# Resistance of a bonded copper lap joint: limits and scaling

## Problem

Two equal copper lines of width $w$ and sheet resistance $R_s$ (ohms per square) are bonded face to face over $0\le x\le L$. Line 1 arrives from $x<0$ and ends at $x=L$. Line 2 begins at $x=0$ and continues to $x>L$. A steady current $I$ enters the overlap through line 1 at $x=0$ and leaves it through line 2 at $x=L$. The partly oxidised bond is described by a uniform specific resistance $\rho_c$ (resistance times area). The joint resistance $R$ is the voltage between line 1 at $x=0$ and line 2 at $x=L$, divided by $I$.

Premises: both lines and the bond are ohmic, and the potential of each line depends on $x$ alone.

(a) Reduce the problem by dimensional analysis. (b) Derive $R$. (c) Find the limits in each parameter with their leading corrections. (d) Locate the crossovers. (e) Evaluate for $\rho_c=$ 10⁻⁷ Ω cm².

## Solution

### (a) Dimensional analysis

The five quantities $R, R_s, \rho_c, L, w$ contain two independent dimensions, resistance and length. Three dimensionless groups therefore remain:

$$\frac{Rw}{R_sL},\qquad y=L\sqrt{\frac{R_s}{2\rho_c}},\qquad \frac{L}{w}.$$

The potentials do not vary across the width, so no current flows sideways. The joint can be cut into parallel strips of equal length, whose conductances add. Hence $R\propto 1/w$ at fixed $L$, $R_s$ and $\rho_c$, and the group $L/w$ drops out:

$$R=\frac{R_sL}{2w}\,F(y).$$

One function of one variable is left to find. With the length

$$b=\sqrt{\frac{\rho_c}{2R_s}}$$

the variable becomes $y=L/(2b)$.

### (b) The resistance

Let $I_1$ and $I_2=I-I_1$ be the line currents, positive towards $+x$. Ohm's law in the lines and current conservation at the bond give

$$V_1'=-\frac{R_s}{w}I_1,\qquad V_2'=-\frac{R_s}{w}I_2,\qquad I_1'=-\frac{w}{\rho_c}(V_1-V_2).$$

Put $D=I_1-I_2=2I_1-I$. Differentiating the third equation and inserting the first two gives

$$D''=\frac{2R_s}{\rho_c}D=\frac{D}{b^2},\qquad D(0)=I,\quad D(L)=-I.$$

The boundary values state that line 2 carries no current at $x=0$ and line 1 none at $x=L$. The solution is

$$D=-I\,\frac{\sinh[(x-L/2)/b]}{\sinh[L/(2b)]}.$$

The voltage across the bond at $x=0$ follows from $V_1-V_2=-(\rho_c/2w)D'$:

$$V_1(0)-V_2(0)=\frac{\rho_cI}{2wb}\coth\frac{L}{2b}=\frac{R_sbI}{w}\coth\frac{L}{2b},$$

where $\rho_c=2R_sb^2$ was used. Since $D$ is odd about the centre of the overlap, $\int_0^LI_2\,dx=IL/2$, so the voltage along line 2 is $R_sLI/(2w)$. The sum, divided by $I$, is

$$\boxed{R=\frac{R_sL}{2w}+\frac{R_sb}{w}\coth\frac{L}{2b}}$$

In scaled form,

$$R=\frac{R_sb}{w}\,r(y),\qquad r(y)=y+\coth y,\qquad F(y)=1+\frac{\coth y}{y}.$$

### (c) Limits and leading corrections

**Small $y$: the bond dominates.** With $\coth y=1/y+y/3-y^3/45+\dots$,

$$R=\frac{\rho_c}{wL}+\frac{2R_sL}{3w}-\frac{R_s^2L^3}{180\,w\rho_c}+\dots$$

The first term is the bond resistance for uniform current transfer. The factor $2/3$ can be checked through the dissipated power. Uniform transfer means $I_1=I(1-x/L)$ and $I_2=Ix/L$, and the lines then dissipate

$$\frac{R_s}{w}\int_0^L(I_1^2+I_2^2)\,dx=\frac{2R_sL}{3w}I^2.$$

**Large $y$: the lines dominate.** With $\coth y=1+2e^{-2y}+\dots$,

$$R=\frac{R_sL}{2w}+\frac1w\sqrt{\frac{R_s\rho_c}{2}}+\frac{2R_sb}{w}e^{-L/b}+\dots$$

The first term is that of two lines in parallel. The second is the cost of redistributing the current at the two ends, and it does not depend on $L$.

Since $y\propto L\,R_s^{1/2}\rho_c^{-1/2}$, these two expansions cover every one-parameter limit, the other parameters being fixed:

| Limit | Leading term | Leading correction | Correction / leading term |
|---|---|---|---|
| $L\to0$ | $\rho_c/(wL)$ | $2R_sL/(3w)$ | $\propto L^2$ |
| $L\to\infty$ | $R_sL/(2w)$ | $\sqrt{R_s\rho_c/2}/w$ | $\propto L^{-1}$ |
| $\rho_c\to\infty$ | $\rho_c/(wL)$ | $2R_sL/(3w)$ | $\propto\rho_c^{-1}$ |
| $\rho_c\to0$ | $R_sL/(2w)$ | $\sqrt{R_s\rho_c/2}/w$ | $\propto\rho_c^{1/2}$ |
| $R_s\to0$ | $\rho_c/(wL)$ | $2R_sL/(3w)$ | $\propto R_s$ |
| $R_s\to\infty$ | $R_sL/(2w)$ | $\sqrt{R_s\rho_c/2}/w$ | $\propto R_s^{-1/2}$ |

The width has no crossover: under the stated premises $R\propto1/w$ for every $w$.

**Two-sided bound.** The partial-fraction series

$$\coth y=\frac1y+\sum_{n=1}^{\infty}\frac{2y}{y^2+n^2\pi^2}$$

and $\sum n^{-2}=\pi^2/6$ give $1<\coth y<1/y+y/3$ for $y>0$. Thus the two-term forms enclose the result:

$$R_-=\frac{R_sL}{2w}+\frac{R_sb}{w}\;<\;R\;<\;R_+=\frac{\rho_c}{wL}+\frac{2R_sL}{3w}.$$

### (d) Crossovers

**Equal leading terms.** Setting $\rho_c/(wL)=R_sL/(2w)$ gives $y=1$, or $L=2b$.

**Equal sensitivity to bond and lines.** Define the local exponent $\alpha=\partial\ln R/\partial\ln\rho_c$. Differentiation gives

$$\alpha=\frac{\coth y+y/\sinh^2y}{2(y+\coth y)}.$$

It tends to 1 for small $y$ and to 0 for large $y$. Because $R$ is homogeneous of degree one in $R_s$ and $\rho_c$ together, the exponent of $R_s$ is $1-\alpha$. Because $R=(R_sL/2w)F(y)$, the exponent of $L$ is $1-2\alpha$. The condition $\alpha=1/2$ reduces to

$$\sinh y_c=1,\qquad y_c=\ln(1+\sqrt2).$$

At this point $R_s$ and $\rho_c$ have equal exponents and $R$ is stationary in $L$. The derivative

$$\frac{\partial R}{\partial L}=\frac{R_s}{2w}\left(1-\frac{1}{\sinh^2y}\right)$$

changes from negative to positive there, so the point is a minimum:

$$L_c=2b\ln(1+\sqrt2),\qquad R_{\min}=\frac{R_sb}{w}\left[\sqrt2+\ln(1+\sqrt2)\right].$$

At fixed $L$ the same crossover lies at

$$\rho_c^*=\frac{R_sL^2}{2y_c^2}\quad(\text{fixed }R_s),\qquad R_s^*=\frac{2\rho_cy_c^2}{L^2}\quad(\text{fixed }\rho_c).$$

The minimum belongs to measuring planes that move with the ends of the overlap. If the planes are instead a fixed distance $S\ge L$ apart, single lines of total length $S-L$ are added in series, and

$$\frac{\partial}{\partial L}\left[\frac{R_s(S-L)}{w}+R\right]=-\frac{R_s}{2w}\coth^2y<0.$$

At fixed span a longer overlap therefore lowers the total resistance throughout.

**Change of approximation.** In units of $R_sb/w$, the errors of the two forms are

$$\frac{(R-R_-)w}{R_sb}=\coth y-1,\qquad \frac{(R_+-R)w}{R_sb}=\sum_{n=1}^{\infty}\frac{2y^3}{n^2\pi^2(y^2+n^2\pi^2)}.$$

The first falls with $y$ and the second rises, so they are equal at one point $y_s$, the root of

$$2\coth y_s=1+\frac1{y_s}+\frac{y_s}{3},\qquad y_s=\text{ }$$

1.640. Use $R_+$ below $y_s$ and $R_-$ above it. The error is then at most $\coth y_s-1$ in these units. As $r$ is nowhere below $\sqrt2+y_c$, the relative error is at most 3.4 %.

### (e) Numbers for the partly oxidised bond

The bond has $\rho_c=$ 10⁻⁷ Ω cm², and the lines are $w=$ 5 µm wide. Their sheet resistance is an assumed model parameter, $R_s=$ 0.02 Ω per square. The results below are those of this model joint.

- Transfer length: $b=$ 15.8 µm.
- Equal leading terms: $2b=$ 31.6 µm.
- Minimum resistance: 0.145 Ω at $L_c=$ 27.9 µm.
- Change from $R_+$ to $R_-$: $2by_s=$ 51.9 µm.

| $L$ (µm) | $y$ | $R_-$ (Ω) | $R$ (Ω) | $R_+$ (Ω) | $\alpha$ |
|---|---|---|---|---|---|
| 5 | 0.158 | 0.07325 | 0.4133 | 0.4133 | 0.968 |
| 20 | 0.632 | 0.1032 | 0.1530 | 0.1533 | 0.656 |
| 50 | 1.58 | 0.1632 | 0.1688 | 0.1733 | 0.259 |
| 200 | 6.32 | 0.4632 | 0.4632 | 0.5433 | 0.0683 |

The first two lengths lie below $L_c$, where $\rho_c$ has the larger exponent. The last two lie above it, where $R_s$ has the larger exponent. The form $R_+$ is the closer one in the first three rows, and $R_-$ in the last.

The joint resistance $R$ has its minimum at $L_c$, slightly below the overlap length at which the two leading terms cross. All three are plotted against $L$ for $\rho_c=$ 10⁻⁷ Ω cm², $w=$ 5 µm and $R_s=$ 0.02 Ω per square. Around the crossing $R$ lies well above both terms, while it approaches the bond term $\rho_c/(wL)$ at short overlaps and the line term $R_sL/(2w)$ at long ones.

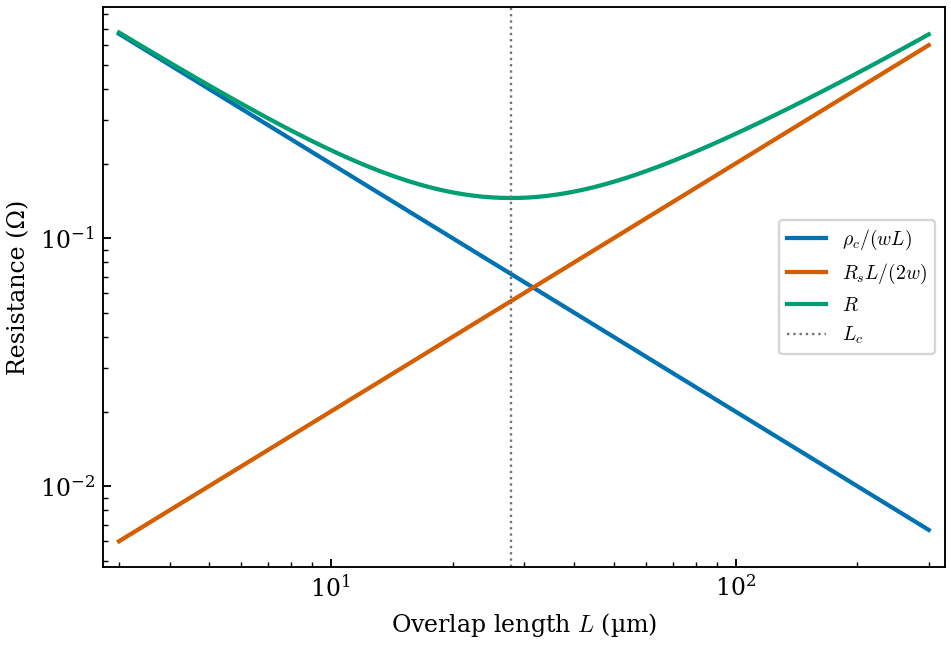

For $L=$ 20 µm the crossover in bond quality lies at $\rho_c^*=$ 5.15 × 10⁻⁸ Ω cm². The given bond is above this value, so at this length a small fractional reduction of $\rho_c$ lowers $R$ more than an equal fractional reduction of $R_s$. At the given $\rho_c$, the corresponding crossover in sheet resistance is $R_s^*=$ 0.0388 Ω per square.

Scaling also tells how to carry the results to another joint. Reducing $\rho_c$ by a factor of 4 at fixed $R_s$ and $w$ halves $b$, $L_c$ and $R_{\min}$. Multiplying $L$ and $w$ by a common factor $k$ and $\rho_c$ by $k^2$, at fixed $R_s$, leaves $y$ and $R$ unchanged.